\section*{Shell partitioning of nonlocal exchange in the beryllium atom}

\subsection*{Definitions and result}

Shell partitioning treats exchange within each atomic shell by a nonlocal functional and exchange between shells by a local one. We use Hartree atomic units and write $s=|\mathbf r-\mathbf r'|$. Our model of beryllium is the determinant $1s^22s^2$, with orbitals assumed to be hydrogenic in the unscreened nuclear charge $Z=4$:
\begin{equation}
\phi_1=\sqrt{\frac{Z^3}{\pi}}\,e^{-x},\qquad
\phi_2=\sqrt{\frac{Z^3}{32\pi}}\,(2-x)\,e^{-x/2},\qquad x=Zr .
\label{eq:orb}
\end{equation}
The orbitals are real and orthonormal. The shell densities are $n_i=2\phi_i^2$, and $n=n_1+n_2$. The exchange energy $E_x$ is the expectation value of the electron repulsion in the determinant minus the Hartree energy of $n$. Its \emph{intrashell} part is the sum of the exchange energies of the two-electron determinants $1s^2$ and $2s^2$ taken separately. Its \emph{intershell} part is the remainder.

The model hole takes its shape from the spin-unpolarized uniform gas with Fermi wave number $k$:
\begin{equation}
G_k(s)=-\tfrac12 f(ks)^2,\qquad f(y)=\frac{3j_1(y)}{y},\qquad f(0)=1 .
\label{eq:G}
\end{equation}
Here $j_l$ is a spherical Bessel function, and $f(ks)$ is the average of $e^{i\mathbf p\cdot\mathbf s}$ over the Fermi sphere $p\le k$. For a density $\nu$, the weighted density approximation (WDA) is
\begin{equation}
E_{\rm WDA}[\nu]=\frac12\iint\frac{\nu(\mathbf r)\,\nu(\mathbf r')\,G_{k(\mathbf r)}(s)}{s}\,d^3r\,d^3r' ,
\label{eq:wda}
\end{equation}
where $k(\mathbf r)\ge0$ is fixed at each point by the sum rule
\begin{equation}
\int\nu(\mathbf r')\,G_{k(\mathbf r)}(s)\,d^3r'=-1 .
\label{eq:sum}
\end{equation}
The local density approximation (LDA) results when $\nu(\mathbf r')$ is replaced by $\nu(\mathbf r)$ in both equations. The shell-partitioned functional is defined as
\begin{equation}
E_x^{\rm SP}=\sum_iE_{\rm WDA}[n_i]+\Delta,\qquad
\Delta=E_{\rm LDA}[n]-\sum_iE_{\rm LDA}[n_i],
\label{eq:sp}
\end{equation}
with the sum rule \eqref{eq:sum} imposed on each shell separately.

We derive the following result twice:
\begin{equation}
\sum_iE_{\rm WDA}[n_i]=E_x^{\rm intra}=-\left(\frac58+\frac{77}{512}\right)Z,\qquad
E_x^{\rm inter}=-\frac{32}{729}\,Z .
\label{eq:result}
\end{equation}
The intrashell part is thus reproduced exactly. The approximation in \eqref{eq:sp} consists in replacing $E_x^{\rm inter}$, which is 5.4 percent of $E_x$, by $\Delta$.

\subsection*{Route A: the exchange hole in real space}

\paragraph{Splitting the hole.}
Let $\Pi(\mathbf r,\mathbf r')$ be the density at $\mathbf r$ times the exchange hole at $\mathbf r'$, so that $E_x=\frac12\iint\Pi/s\,d^3r\,d^3r'$. For a closed-shell determinant $\Pi=-\frac12\gamma^2$, with the density matrix $\gamma=2\sum_i\phi_i(\mathbf r)\phi_i(\mathbf r')$. Writing $\rho_{ij}=\phi_i\phi_j$ and expanding the square gives
\begin{equation}
\Pi=-\frac12\sum_in_i(\mathbf r)\,n_i(\mathbf r')-4\rho_{12}(\mathbf r)\,\rho_{12}(\mathbf r') .
\label{eq:pi}
\end{equation}
Term $i$ of the sum is the $\Pi$ of shell $i$ alone. Its hole is $-\frac12n_i(\mathbf r')$, which has charge $-1$: this is the sum rule inside each shell. The last term is the intershell part. It integrates over $\mathbf r'$ to zero by orthogonality, and at $s=0$ it equals $-n_1n_2$. The energies are
\begin{equation}
E_x^{\rm intra}=-I_{11}-I_{22},\qquad E_x^{\rm inter}=-2I_{12},\qquad
I_{ij}=\iint\frac{\rho_{ij}(\mathbf r)\rho_{ij}(\mathbf r')}{s}\,d^3r\,d^3r' .
\label{eq:split}
\end{equation}

\paragraph{Solving the sum rule.}
Since $\frac12\int n_i\,d^3r=1$, condition \eqref{eq:sum} for $\nu=n_i$ can be written as
\begin{equation}
\int n_i(\mathbf r')\left[1-f(ks)^2\right]d^3r'=0 .
\label{eq:posA}
\end{equation}
For $ks>0$, $f$ is an average of cosines with a continuous range of arguments, so $|f|<1$. The integral is therefore positive for every $k>0$, and it vanishes for $k=0$. The unique solution is $k(\mathbf r)=0$ at every point. Then $G=-\frac12$, the WDA hole is $-\frac12n_i(\mathbf r')$, and it coincides with the hole of shell $i$ in \eqref{eq:pi}. Hence $E_{\rm WDA}[n_i]=-I_{ii}$.

\paragraph{The Coulomb integrals.}
For spherical distributions the angular average of $1/s$ is $1/\max(r,r')$. Define $P_{ij}$ by $P_{ij}(x)\,dx=4\pi r^2\rho_{ij}\,dr$. The regions $r'>r$ and $r'<r$ contribute equally, so
\begin{equation}
I_{ij}=2Z\int_0^\infty P_{ij}(x)\,T_{ij}(x)\,dx,\qquad
T_{ij}(x)=\int_x^\infty\frac{P_{ij}(y)}{y}\,dy .
\end{equation}
The orbitals \eqref{eq:orb} give
\begin{equation}
\begin{aligned}
P_{11}&=4x^2e^{-2x}, & T_{11}&=(1+2x)\,e^{-2x},\\
P_{22}&=\tfrac18x^2(2-x)^2e^{-x}, & T_{22}&=\tfrac18(2+2x-x^2+x^3)\,e^{-x},\\
P_{12}&=\tfrac1{\sqrt2}x^2(2-x)\,e^{-3x/2}, & T_{12}&=\tfrac{\sqrt2}{27}(4+6x-9x^2)\,e^{-3x/2}.
\end{aligned}
\end{equation}
Multiplying out and using $\int_0^\infty x^me^{-bx}dx=m!/b^{m+1}$, we find
\begin{equation}
\begin{aligned}
I_{11}&=8Z\int_0^\infty(x^2+2x^3)\,e^{-4x}dx=\frac58Z,\\
I_{22}&=\frac Z{32}\int_0^\infty(8x^2-10x^4+10x^5-5x^6+x^7)\,e^{-2x}dx=\frac{77}{512}Z,\\
I_{12}&=\frac{2Z}{27}\int_0^\infty(8x^2+8x^3-24x^4+9x^5)\,e^{-3x}dx=\frac{16}{729}Z .
\end{aligned}
\end{equation}
Inserting these into \eqref{eq:split} proves \eqref{eq:result}.

\paragraph{The local term.}
The Bessel recurrences give $(j_0^2+j_1^2)'=-4j_1^2/y$ and $[y(j_0^2+j_1^2)]'=j_0^2-3j_1^2$. Together with $\int_0^\infty j_0^2\,dy=\pi/2$, they yield $\int_0^\infty j_1^2\,dy/y=1/4$ and $\int_0^\infty j_1^2\,dy=\pi/6$. The charge and the energy per electron of the local hole $\nu G_k$ are then
\begin{equation}
4\pi\nu\int_0^\infty s^2G_k\,ds=-\frac{3\pi^2\nu}{k^3},\qquad
2\pi\nu\int_0^\infty s\,G_k\,ds=-\frac{9\pi\nu}{4k^2}.
\end{equation}
The sum rule selects $k=k_F(\nu)=(3\pi^2\nu)^{1/3}$, and so
\begin{equation}
E_{\rm LDA}[\nu]=-C_x\int\nu^{4/3}\,d^3r,\qquad C_x=\frac34\left(\frac3\pi\right)^{1/3}.
\label{eq:lda}
\end{equation}
The term $\Delta$ is the energy of the pair function
\begin{equation}
\Pi_\Delta=n^2\,G_{k_F(n)}(s)-\sum_in_i^2\,G_{k_F(n_i)}(s),
\end{equation}
with all densities taken at $\mathbf r$. Its integral over $\mathbf r'$ is $-n+n_1+n_2=0$. Its value at $s=0$ is $-\frac12(n^2-n_1^2-n_2^2)=-n_1n_2$. Both agree with the intershell term of \eqref{eq:pi}. The complete hole of \eqref{eq:sp} therefore has charge $-1$ and the value $-n/2$ at $s=0$, like the hole of the determinant.

\subsection*{Route B: density fluctuations in Fourier space}

\paragraph{Exchange from the variance of the density.}
For $N$ electrons let $\hat\rho_{\mathbf q}=\sum_{l=1}^Ne^{-i\mathbf q\cdot\mathbf r_l}$. The Fourier transform of $1/s$ is $4\pi/q^2$, so the repulsion operator is
\begin{equation}
\hat W=\frac12\int\frac{d^3q}{(2\pi)^3}\,\frac{4\pi}{q^2}\left(\hat\rho_{\mathbf q}^\dagger\hat\rho_{\mathbf q}-N\right).
\end{equation}
The Hartree energy is the same integral with $|\langle\hat\rho_{\mathbf q}\rangle|^2$ in place of the bracket. For a spherical system the difference is
\begin{equation}
E_x=\frac1\pi\int_0^\infty X(q)\,dq,\qquad
X=\langle\hat\rho_{\mathbf q}^\dagger\hat\rho_{\mathbf q}\rangle-|\langle\hat\rho_{\mathbf q}\rangle|^2-N .
\label{eq:X}
\end{equation}
Acting on the determinant, the one-body operator $\hat\rho_{\mathbf q}$ returns the determinant times $\langle\hat\rho_{\mathbf q}\rangle$, plus single excitations that conserve spin. The variance is the sum of the squared amplitudes of these excitations. Define the form factors $F_{ij}(q)=\langle\phi_i|e^{-i\mathbf q\cdot\mathbf r}|\phi_j\rangle$, which are real for real spherical orbitals. By completeness, the squared amplitudes from orbital $i$ into all empty orbitals sum to $1-\sum_jF_{ij}^2$, with $j$ running over the occupied orbitals. Summing over $i$ and both spins gives
\begin{equation}
X=-2F_{11}^2-2F_{22}^2-4F_{12}^2 .
\label{eq:XF}
\end{equation}
The same count for shell $i$ alone gives $-2F_{ii}^2$, so $-4F_{12}^2$ is the intershell part. Orthonormality means $F_{ij}(0)=\delta_{ij}$. At $q=0$ each shell thus contributes $-1$ per electron and the intershell part contributes zero, which is the shell sum rule in Fourier space.

\paragraph{The form factors.}
Put $\kappa=q/Z$. The three-dimensional transform of $e^{-ax}$ is $L=8\pi a/(a^2+\kappa^2)^2$, and each further factor $x$ is produced by $-\partial_a$. With $u_a=a^2/(a^2+\kappa^2)$,
\begin{equation}
\begin{aligned}
F_{11}&=\frac L\pi\bigg|_{a=2}=\frac{16}{(4+\kappa^2)^2}=u_2^2,\\
F_{22}&=\frac{(2+\partial_a)^2L}{32\pi}\bigg|_{a=1}=\frac{(1-\kappa^2)(1-2\kappa^2)}{(1+\kappa^2)^4}=2u_1^2-7u_1^3+6u_1^4,\\
F_{12}&=\frac{(2+\partial_a)L}{4\sqrt2\,\pi}\bigg|_{a=3/2}=\frac{4\sqrt2\,\kappa^2}{(9/4+\kappa^2)^3}=\frac{64\sqrt2}{81}\left(u_{3/2}^2-u_{3/2}^3\right).
\end{aligned}
\end{equation}
Because $|1-\kappa^2|\le1+\kappa^2$ and $|1-2\kappa^2|\le(1+\kappa^2)^2$, we have $|F_{22}|\le u_1$. Both diagonal form factors therefore obey $|F_{ii}|<1$ for $q>0$.

\paragraph{Solving the sum rule.}
By its definition, $f(ks)^2$ is the average of $e^{i(\mathbf p-\mathbf p')\cdot\mathbf s}$ over two independent points of the Fermi sphere. For $k>0$, the probability density $w_k$ of $\mathbf q=\mathbf p-\mathbf p'$ is proportional to the overlap volume of two spheres of radius $k$ whose centers are $q$ apart:
\begin{equation}
G_k(s)=-\frac12\int w_k(q)\,e^{i\mathbf q\cdot\mathbf s}\,d^3q,\qquad
w_k(q)=\frac{3\,\Omega(q/k)}{4\pi k^3}.
\label{eq:w}
\end{equation}
The overlap fraction is $\Omega(t)=1-\frac34t+\frac1{16}t^3$ for $t\le2$ and zero beyond. For $k=0$ the weight is $\delta(\mathbf q)$. The transform of $n_i$ is $2F_{ii}$, so after the angular integration the sum rule \eqref{eq:sum} reads
\begin{equation}
\int w_k(q)\,F_{ii}(q)\,j_0(qr)\,d^3q=1 .
\label{eq:posB}
\end{equation}
The left side is the mean of a function that equals one at $q=0$ and is smaller than one elsewhere. The mean equals one if and only if all the weight lies at $q=0$, which requires $k=0$ and $G=-\frac12$.

Inserting the Fourier integral of $1/s$ into \eqref{eq:wda} now brings $E_{\rm WDA}[n_i]$ to the form \eqref{eq:X}, with $X=-\frac12(2F_{ii})^2=-2F_{ii}^2$. This is the intrashell term of \eqref{eq:XF} at every wave number.

\paragraph{The wave-number integrals.}
The substitution $\kappa=a\tan\theta$ leads to a Wallis integral:
\begin{equation}
\frac2\pi\int_0^\infty u_a^m\,d\kappa=a\,c_m,\qquad c_m=\frac1{4^{m-1}}\binom{2m-2}{m-1}.
\end{equation}
The coefficients $c_4$ to $c_8$ are $\frac5{16}$, $\frac{35}{128}$, $\frac{63}{256}$, $\frac{231}{1024}$ and $\frac{429}{2048}$. Squaring the form factors and integrating term by term gives
\begin{equation}
\begin{aligned}
E_{\rm WDA}[n_1]&=-2c_4Z=-\frac58Z,\\
E_{\rm WDA}[n_2]&=-(4c_4-28c_5+73c_6-84c_7+36c_8)\,Z=-\frac{77}{512}Z,\\
E_x^{\rm inter}&=-3\left(\frac{64\sqrt2}{81}\right)^2(c_4-2c_5+c_6)\,Z=-\frac{32}{729}Z .
\end{aligned}
\end{equation}
This proves \eqref{eq:result} a second time.

The plot below shows the three terms of \eqref{eq:XF} against $\kappa=q/Z$, in which variable they are independent of $Z$; each energy is $Z/\pi$ times the signed area of its curve. The two shell terms, which the WDA reproduces at every wave number, start from $-2$ as the sum rule requires, and that of the compact $1s$ shell extends to much larger $\kappa$. The intershell term, the only one that \eqref{eq:sp} approximates, vanishes at $\kappa=0$ and stays shallow, so it encloses only 5.4 percent of the total area.

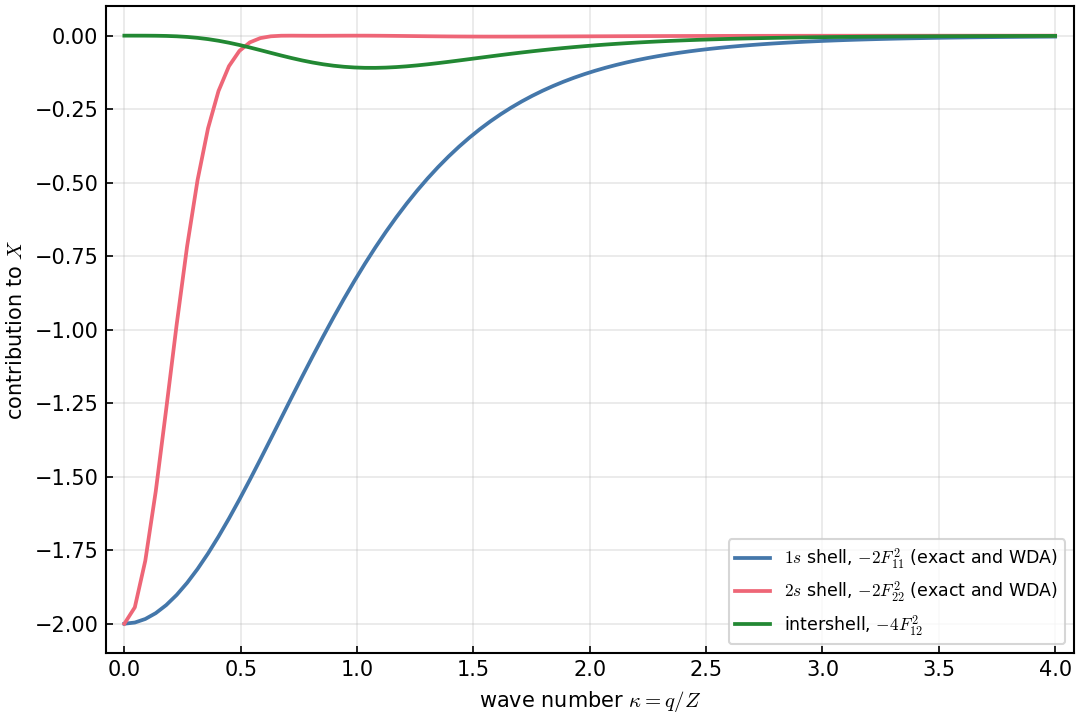

\paragraph{The local term.}
By \eqref{eq:w}, the transform of the local hole $\nu G_k$ is $-(3\pi^2\nu/k^3)\,\Omega(q/k)$. The sum rule sets its value at $q=0$ to $-1$, so $k^3=3\pi^2\nu$ and
\begin{equation}
X_{\rm LDA}(q)=-\int\nu(\mathbf r)\,\Omega\big(q/k(\mathbf r)\big)\,d^3r .
\end{equation}
Since $\int_0^2\Omega\,dt=3/4$, equation \eqref{eq:X} gives the energy $-3k/(4\pi)$ per electron, which is \eqref{eq:lda} again. At $q=0$ the three terms of $\Delta$ contribute $-4+2+2=0$ to $X$, in agreement with $-4F_{12}(0)^2=0$.

\subsection*{Values for the beryllium model}

Write $n_i=Z^3d_i(x)$, with $d_1=2e^{-2x}/\pi$ and $d_2=(2-x)^2e^{-x}/(16\pi)$. Either route gives
\begin{equation}
\Delta=-4\pi C_xZ\int_0^\infty x^2\left[(d_1+d_2)^{4/3}-d_1^{4/3}-d_2^{4/3}\right]dx=-0.0450\,Z ,
\end{equation}
where the integral is evaluated by quadrature. The term it replaces is $E_x^{\rm inter}=-0.0439\,Z$. Every energy here is proportional to $Z$, so the relative shares and errors are independent of $Z$. The table lists the energies in hartree for $Z=4$.

\begin{center}
\begin{tabular}{lrrr}
\hline
Part & Determinant & Shell-partitioned & LDA\\
\hline
$1s$ shell & $-2.5000$ & $-2.5000$ & $-2.1443$\\
$2s$ shell & $-0.6016$ & $-0.6016$ & $-0.5490$\\
Intershell & $-0.1756$ & $-0.1801$ & $-0.1801$\\
Total & $-3.2771$ & $-3.2816$ & $-2.8734$\\
\hline
\end{tabular}
\end{center}

By \eqref{eq:sp} and \eqref{eq:result}, the whole error of the partitioned functional is
\begin{equation}
E_x^{\rm SP}-E_x=\Delta+\frac{32}{729}Z=-0.0045\ \text{hartree}.
\end{equation}
Its magnitude is 0.14 percent of $|E_x|$, against 12.3 percent for the LDA. The two functionals share the same intershell term, so the gain comes from the intrashell terms.

\subsection*{What each route assumes}

\paragraph{Both routes.}
The state is a single determinant, each shell is one doubly occupied orbital, and $k=0$ is admitted as a solution of the sum rule. The occupation matters: for a density holding $N$ electrons, $k=0$ gives the hole charge $-N/2$. For the unpartitioned beryllium density this is $-2$, so \eqref{eq:sum} would require $k>0$. The fractions in \eqref{eq:result} further assume the orbitals \eqref{eq:orb} with one common $Z$, and they are properties of that model.

Both routes take \eqref{eq:sp} as a definition. They establish that $\Delta$ carries no hole charge, while its closeness to $E_x^{\rm inter}$ is a result of the quadrature for these orbitals.

Both also take the partition as an input. The orbitals $(\phi_1\pm\phi_2)/\sqrt2$ give the same $n$ and $E_x$, but their cross form factor is $(F_{11}-F_{22})/2$. The intershell part would then be $-\pi^{-1}\int_0^\infty(F_{11}-F_{22})^2dq$, or 21.7 percent of $E_x$. The share of 5.4 percent belongs to the partition into $1s$ and $2s$.

\paragraph{Route A.}
The starting point is the density-matrix form of the exchange hole. The step \eqref{eq:posA} uses two properties of the model hole: $G_0=-\frac12$, and $G_k(s)>-\frac12$ for $ks>0$. It uses no property of the orbital beyond normalization. The equality of the WDA and intrashell energies therefore holds for any doubly occupied orbital and any hole shape with these two properties. Spherical symmetry enters in the evaluation of $I_{ij}$, and the uniform-gas shape enters in $C_x$.

\paragraph{Route B.}
The starting points are the Fourier form of the repulsion and the completeness of the occupied and empty orbitals together. Spherical symmetry is used from \eqref{eq:X} onward. The step \eqref{eq:posB} needs $|F_{ii}|<1$ for $q>0$. It also needs $-2G_k$ to be the transform of a probability density for $k>0$, collapsing to $\delta(\mathbf q)$ at $k=0$. This condition on the hole implies that of route A, because the mean of $\cos(\mathbf q\cdot\mathbf s)$ over a probability density is less than one for $s>0$.